\section*{Fixed density in the G\"orling--Levy series, and its relaxation in two-electron ions}

\subsection*{Statement}

Hartree atomic units are used and wavefunctions are real. For a density $n$ let $n_\gamma(\mathbf r)=\gamma^3 n(\gamma\mathbf r)$. A hat turns a one-body potential into its sum over the electrons, $\hat w=\sum_i w(\mathbf r_i)$. With $n$ held fixed while the interaction is scaled by $\alpha$, the Hamiltonian whose ground state has density $n$ is
\begin{equation}
H_\alpha=H_s+\alpha V_1-\sum_{j\ge2}\alpha^j\hat v_c^{(j)},\qquad
V_1=V_{ee}-\hat v_H-\hat v_x ,
\label{ham}
\end{equation}
where $H_s$ is the Kohn--Sham Hamiltonian of $n$ and $v_c^{(j)}=\delta E_c^{(j)}/\delta n$. The coefficients $E_c^{(j)}$ are those of the high-density series
\begin{equation}
E_c[n_\gamma]=\sum_{j\ge2}\gamma^{2-j}E_c^{(j)}[n].
\label{series}
\end{equation}
Let $\Phi$ be the ground state of $H_s$ with energy $E_s$, and let $\Phi_1\perp\Phi$ be the first-order state produced by $V_1$. Then
\begin{equation}
E_c^{(2)}=\langle\Phi|V_1|\Phi_1\rangle,\qquad
E_c^{(3)}=\langle\Phi_1|V_1-\langle V_1\rangle|\Phi_1\rangle ,
\label{orders}
\end{equation}
with $\langle\cdot\rangle$ the average in $\Phi$. The potential $v_c^{(2)}$ is absent from $E_c^{(3)}$ and first enters in $E_c^{(4)}$.

The assumption examined here is that the density stays fixed. Suppose instead that its shape depends on the scale,
\begin{equation}
\nu_\gamma=\nu+\gamma^{-1}\nu_1+O(\gamma^{-2}),\qquad n(\mathbf r)=\gamma^3\nu_\gamma(\gamma\mathbf r).
\label{shape}
\end{equation}
Then $v_c^{(2)}$ enters one power of $\gamma$ below the leading term:
\begin{equation}
E_c[n]=E_c^{(2)}[\nu]+\frac1\gamma\left(E_c^{(3)}[\nu]+D\right)+O(\gamma^{-2}),\qquad
D=\int v_c^{(2)}[\nu]\,\nu_1\,d^3r .
\label{main}
\end{equation}
If $\nu_1$ is the density response to a change $w/\gamma$ of the Kohn--Sham potential, and $\Theta/\gamma$ is the matching first-order change of $\Phi$, then
\begin{equation}
D=\langle\Phi_1|\hat w-\langle\hat w\rangle|\Phi_1\rangle
+2\langle\Phi_1|V_1-\langle V_1\rangle|\Theta\rangle .
\label{D}
\end{equation}
For two-electron ions $\gamma=Z$, and $D/Z$ is the part of the $1/Z$ correction to $E_c$ that the fixed-density coefficient leaves out. In the larger basis used below,
$D=$ -1.77 m$E_{\mathrm h}$, beside $E_c^{(3)}[\nu]=$ 11.55 m$E_{\mathrm h}$.

The premises are a nondegenerate ground state of $H_s$, representability of the densities by ground states near $\alpha=0$, and expansions and functional derivatives that exist to the orders written.

\subsection*{Proof of the fixed-density result}

Define
\begin{equation}
F^\alpha[n]=\min_{\Psi\to n}\langle\Psi|T+\alpha V_{ee}|\Psi\rangle
=T_s[n]+\alpha\left(U_H[n]+E_x[n]\right)+E_c^\alpha[n],
\label{F}
\end{equation}
with $E_c^\alpha=\sum_{j\ge2}\alpha^jE_c^{(j)}$. Stationarity with respect to the density gives the external potential at strength $\alpha$ as $v_\alpha=-\delta F^\alpha/\delta n$, up to a constant. Since $v_s=-\delta T_s/\delta n$, this is $v_\alpha=v_s-\alpha(v_H+v_x)-\sum_{j\ge2}\alpha^jv_c^{(j)}$, which proves Eq.~\eqref{ham}.

Scaling all coordinates of an $N$-electron trial state by $\gamma$ multiplies its kinetic energy by $\gamma^2$ and its interaction energy by $\gamma$. Therefore $F^1[n_\gamma]=\gamma^2F^{1/\gamma}[n]$. The terms $T_s$, $U_H$ and $E_x$ scale by $\gamma^2$, $\gamma$ and $\gamma$, so $E_c[n_\gamma]=\gamma^2E_c^{1/\gamma}[n]$. Insertion of the power series gives Eq.~\eqref{series}. Applying that series to successive scalings also gives
\begin{equation}
E_c^{(j)}[n_\gamma]=\gamma^{2-j}E_c^{(j)}[n].
\label{homog}
\end{equation}

The ground-state energy of $H_\alpha$ is $F^\alpha[n]+\int v_\alpha n\,d^3r$. Its second-order coefficient is $E_c^{(2)}-\int v_c^{(2)}n\,d^3r$, while perturbation theory gives $\langle\Phi|V_1|\Phi_1\rangle-\int v_c^{(2)}n\,d^3r$. The first formula of Eq.~\eqref{orders} follows. At third order the same comparison reads
\begin{equation}
E_c^{(3)}-\int v_c^{(3)}n\,d^3r
=\langle\Phi_1|V_1-\langle V_1\rangle|\Phi_1\rangle
-2\langle\Phi_1|\hat v_c^{(2)}|\Phi\rangle-\int v_c^{(3)}n\,d^3r .
\label{third}
\end{equation}
The middle term on the right is $-\int v_c^{(2)}n_1\,d^3r$, where $n_1$ is the first-order density of the ground state of $H_\alpha$. This is where the assumption enters. Because $n$ does not change with $\alpha$, $n_1=0$, the term vanishes, and the second formula of Eq.~\eqref{orders} follows.

At fourth order, let $m_2$ be the second-order density that $\alpha V_1$ would produce alone, and let $\chi_s$ be the static density response of $H_s$. The addition of $-\alpha^2\hat v_c^{(2)}$ changes the fourth-order energy by
\begin{equation}
-\int v_c^{(2)}m_2\,d^3r+\frac12\iint v_c^{(2)}\chi_sv_c^{(2)}\,d^3r\,d^3r' .
\label{fourtha}
\end{equation}
The total second-order density must vanish, so $m_2=\int\chi_sv_c^{(2)}d^3r'$. The change is therefore $-\frac12\iint v_c^{(2)}\chi_sv_c^{(2)}$. It is non-negative, since $\chi_s$ is negative semidefinite for a ground state. The potential $v_c^{(3)}$ multiplies $n_1=0$ at this order, and $v_c^{(4)}$ cancels as $v_c^{(3)}$ did in Eq.~\eqref{third}. Thus $v_c^{(2)}$ first contributes to $E_c^{(4)}$.

\subsection*{The first correction when the shape moves}

For the family in Eq.~\eqref{shape}, Eq.~\eqref{series} holds at each value of $\gamma$ with $\nu_\gamma$ in place of $n$:
\begin{equation}
E_c[n]=E_c^{(2)}[\nu_\gamma]+\gamma^{-1}E_c^{(3)}[\nu_\gamma]+O(\gamma^{-2}).
\end{equation}
The first term changes by $\gamma^{-1}\int v_c^{(2)}[\nu]\nu_1\,d^3r$. The change of the second term is of order $\gamma^{-2}$. This proves Eq.~\eqref{main}.

To evaluate $D$ without constructing $v_c^{(2)}$, write the second-order energy as a minimum,
\begin{equation}
E_c^{(2)}=\min_X\left\{\langle X|H_s-E_s|X\rangle+2\langle X|V_1-\langle V_1\rangle|\Phi\rangle\right\}.
\label{hyll}
\end{equation}
The minimum is reached at $X=\Phi_1$. Adding a multiple of $\Phi$ to $X$ leaves the functional unchanged. Now let $v_s$ change by $w/\gamma$. Since the functional is stationary in $X$, its first-order change comes from its other ingredients at fixed $X=\Phi_1$:
\begin{itemize}
\item $H_s-E_s$ changes by $(\hat w-\langle\hat w\rangle)/\gamma$, which gives the first term of Eq.~\eqref{D}.
\item $\Phi$ changes by $\Theta/\gamma$, which gives the second term.
\item $v_H+v_x$ changes by some $\delta v/\gamma$. Its contribution is $-2\langle\Phi_1|\widehat{\delta v}|\Phi\rangle/\gamma=-\gamma^{-1}\int\delta v\,n_1\,d^3r=0$.
\item The change of $\langle V_1\rangle$ multiplies $\langle\Phi_1|\Phi\rangle=0$.
\end{itemize}
This proves Eq.~\eqref{D}.

\subsection*{Two-electron ions}

For nuclear charge $Z$, measure lengths in units of $1/Z$ and energies in units of $Z^2$. The Hamiltonian becomes
\begin{equation}
h_Z=\sum_{i=1}^2\left(-\frac12\nabla_i^2-\frac1{r_i}\right)+\frac1Z\,\frac1{r_{12}} .
\label{ion}
\end{equation}
The ion therefore has a density of the form in Eq.~\eqref{shape} with $\gamma=Z$. Its limiting shape is $\nu=2\varphi^2$ with $\varphi=e^{-r}/\sqrt\pi$. For a singlet pair in one orbital, $v_H=2J$ and $v_x=-J$, where
\begin{equation}
J(r)=\int\frac{\varphi^2(r')}{|\mathbf r-\mathbf r'|}\,d^3r'
=\frac1r-e^{-2r}\left(1+\frac1r\right).
\label{J}
\end{equation}
Hence $1/r_{12}=V_1+\hat J$, with $\langle1/r_{12}\rangle=5/8$, $\langle\hat J\rangle=5/4$ and $\langle V_1\rangle=-5/8$.

The external potential in Eq.~\eqref{ion} does not compensate the repulsion, so the density moves with $1/Z$. The part $V_1$ produces no first-order density. Indeed,
\begin{equation}
\int\varphi(r_2)\left(V_1-\langle V_1\rangle\right)\varphi(r_1)\varphi(r_2)\,d^3r_2=0 ,
\end{equation}
because the average of $1/r_{12}$ over $\varphi^2(r_2)$ is $J(r_1)$ and the average of $J(r_2)$ is $5/8$. The shift $\nu_1$ is then the response to $\hat J$, and Eq.~\eqref{D} applies with $w=J$.

One part of this shift costs nothing. For $w=1/r$ the Kohn--Sham potential is that of a slightly weaker nucleus, and $\nu_1$ is a uniform dilation of $\nu$. By Eq.~\eqref{homog} with $j=2$, $E_c^{(2)}$ is unchanged under dilation, so $D=0$ for $w=1/r$. Since $D$ is linear in $w$,
\begin{equation}
D[J]=D\left[J-\frac{\kappa}{r}\right]\qquad\text{for every constant }\kappa .
\label{kappa}
\end{equation}
The correction thus measures how the ion changes its shape beyond a change of size.

Distance $r$ from the nucleus, in units of $1/Z$, is the variable against which the figure shows the radial density shift $4\pi r^2\nu_1$ produced by $J$, its dilation part for fixed $\kappa=5/16$, and the remainder. The full shift carries density outward, and the dilation accounts for most of it. The remainder, which alone determines $D$, adds density close to the nucleus and far out and removes it in between.

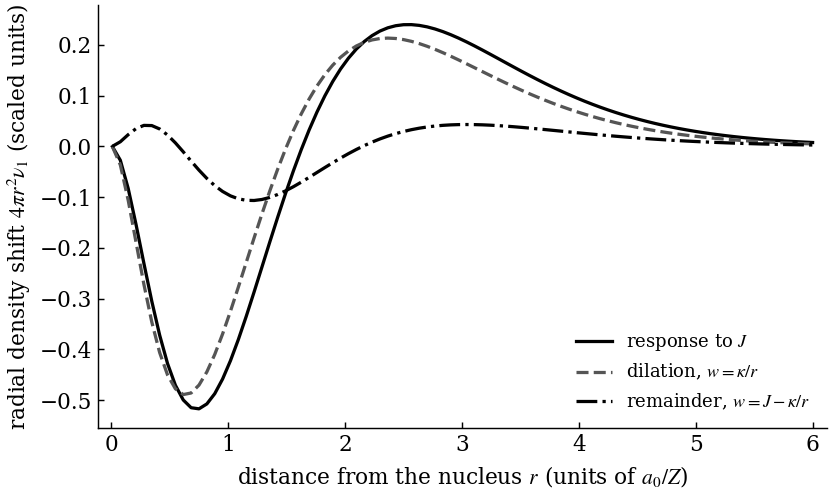

\subsection*{Size of the correction}

Write the states as $X=f\Phi$, where $\Phi=\varphi(r_1)\varphi(r_2)$ in space. Integration by parts gives
\begin{equation}
\langle f\Phi|H_s-E_s|f\Phi\rangle=\frac12\left\langle|\nabla_1f|^2+|\nabla_2f|^2\right\rangle .
\label{grad}
\end{equation}
With $s=r_1+r_2$, $t=r_1-r_2$ and $u=r_{12}$, averages become
\begin{equation}
\langle F\rangle=\int_0^\infty ds\,e^{-2s}\int_0^s du\,u\int_{-u}^{u}dt\,(s^2-t^2)F .
\label{avg}
\end{equation}
The function $f$ is expanded in the products $s^lt^mu^p$ with $m=0,2$ and $p=0,\dots,3$. The smaller basis has $l\le3$ and the larger has $l\le4$. For matrix elements of $\hat J$, the factor $e^{-t}$ that comes from $e^{-2r_1}=e^{-s-t}$ is expanded in powers of $t$. Minimisation of Eq.~\eqref{hyll} gives $\Phi_1$, and the same linear problem with $\hat J$ in place of $V_1$ gives $\Theta$. In m$E_{\mathrm h}$ the results are:

\begin{center}
\begin{tabular}{lccc}
basis & $E_c^{(2)}[\nu]$ & $E_c^{(3)}[\nu]$ & $D$\\
\hline
$l\le3$ & -46.59 & 11.55 & -1.79\\
$l\le4$ & -46.60 & 11.55 & -1.77
\end{tabular}
\end{center}

In the larger basis the ratio of $D$ to the full $1/Z$ coefficient $E_c^{(3)}+D$ is −18 per cent. For three ions the two contributions to the $1/Z$ term, in m$E_{\mathrm h}$, are:

\begin{center}
\begin{tabular}{lccc}
ion & $Z$ & $E_c^{(3)}[\nu]/Z$ & $D/Z$\\
\hline
Li$^{+}$ & 3 & 3.9 & −0.59\\
O$^{6+}$ & 8 & 1.4 & −0.22\\
Si$^{12+}$ & 14 & 0.83 & −0.13
\end{tabular}
\end{center}

\subsection*{A second route to the same coefficient}

The sum $E_c^{(3)}+D$ also follows from total energies. Let $G[n]=T_s[n]+\int vn\,d^3r+U_H[n]+E_x[n]$ for the nuclear potential $v$. Then $E_c[n]=E-G[n]$ at the ground-state density. For two electrons in a singlet, the minimum of $G$ is the restricted Hartree--Fock energy. In scaled coordinates the Hartree--Fock density and the ground-state density are both $\nu+\nu_1/Z$ to first order. They differ at order $Z^{-2}$. Since $G$ is stationary at its minimum, $G[n]$ exceeds the Hartree--Fock energy by $Z^2\,O(Z^{-4})=O(Z^{-2})$. The $1/Z$ coefficient is therefore
\begin{equation}
E_c^{(3)}[\nu]+D=e_3-e_3^{\mathrm{HF}},
\label{check}
\end{equation}
where $e_3$ and $e_3^{\mathrm{HF}}$ are the third-order coefficients of the two energies in powers of $1/Z$, in units of $Z^2$.

The first-order state of Eq.~\eqref{ion} is $\Psi_1=\Phi_1+\Theta$, and $e_3=\langle\Psi_1|1/r_{12}-5/8|\Psi_1\rangle$. The first-order Hartree--Fock orbital is $g\varphi$, where
\begin{equation}
\left(r^2e^{-2r}g'\right)'=2r^2e^{-2r}\left(J-\frac58\right).
\end{equation}
The regular solution is
\begin{equation}
g=\frac{5r}8+\frac{3(1-e^{-2r})}{16r}-\frac{e^{-2r}}4
-\frac38\left[\ln r-\mathrm{Ei}(-2r)\right]-g_0 ,
\label{g}
\end{equation}
with the constant $g_0$ fixed by $\int_0^\infty4r^2e^{-2r}g\,dr=0$. Inserting the normalised orbital $\varphi+g\varphi/Z$ into the Hartree--Fock functional and collecting the third order gives
\begin{equation}
e_3^{\mathrm{HF}}=2\int_0^\infty4r^2e^{-2r}\left(J-\frac58\right)g^2\,dr
+8\int_0^\infty4re^{-2r}\,g\,Q\,dr ,
\label{hf}
\end{equation}
where $Q(r)=\int_0^r4x^2e^{-2x}g(x)\,dx$. The second-order orbital drops out because the functional is stationary. The first integral collects the direct and normalisation terms. The second is four times the Coulomb self-energy integral of the transition density $g\varphi^2$.

Equation~\eqref{hf} evaluates to −1.06 m$E_{\mathrm h}$, and the larger basis gives $e_3=$ 8.64 m$E_{\mathrm h}$. Their difference is 9.69 m$E_{\mathrm h}$. The sum $E_c^{(3)}+D$ from Eqs.~\eqref{orders} and \eqref{D} is 9.78 m$E_{\mathrm h}$.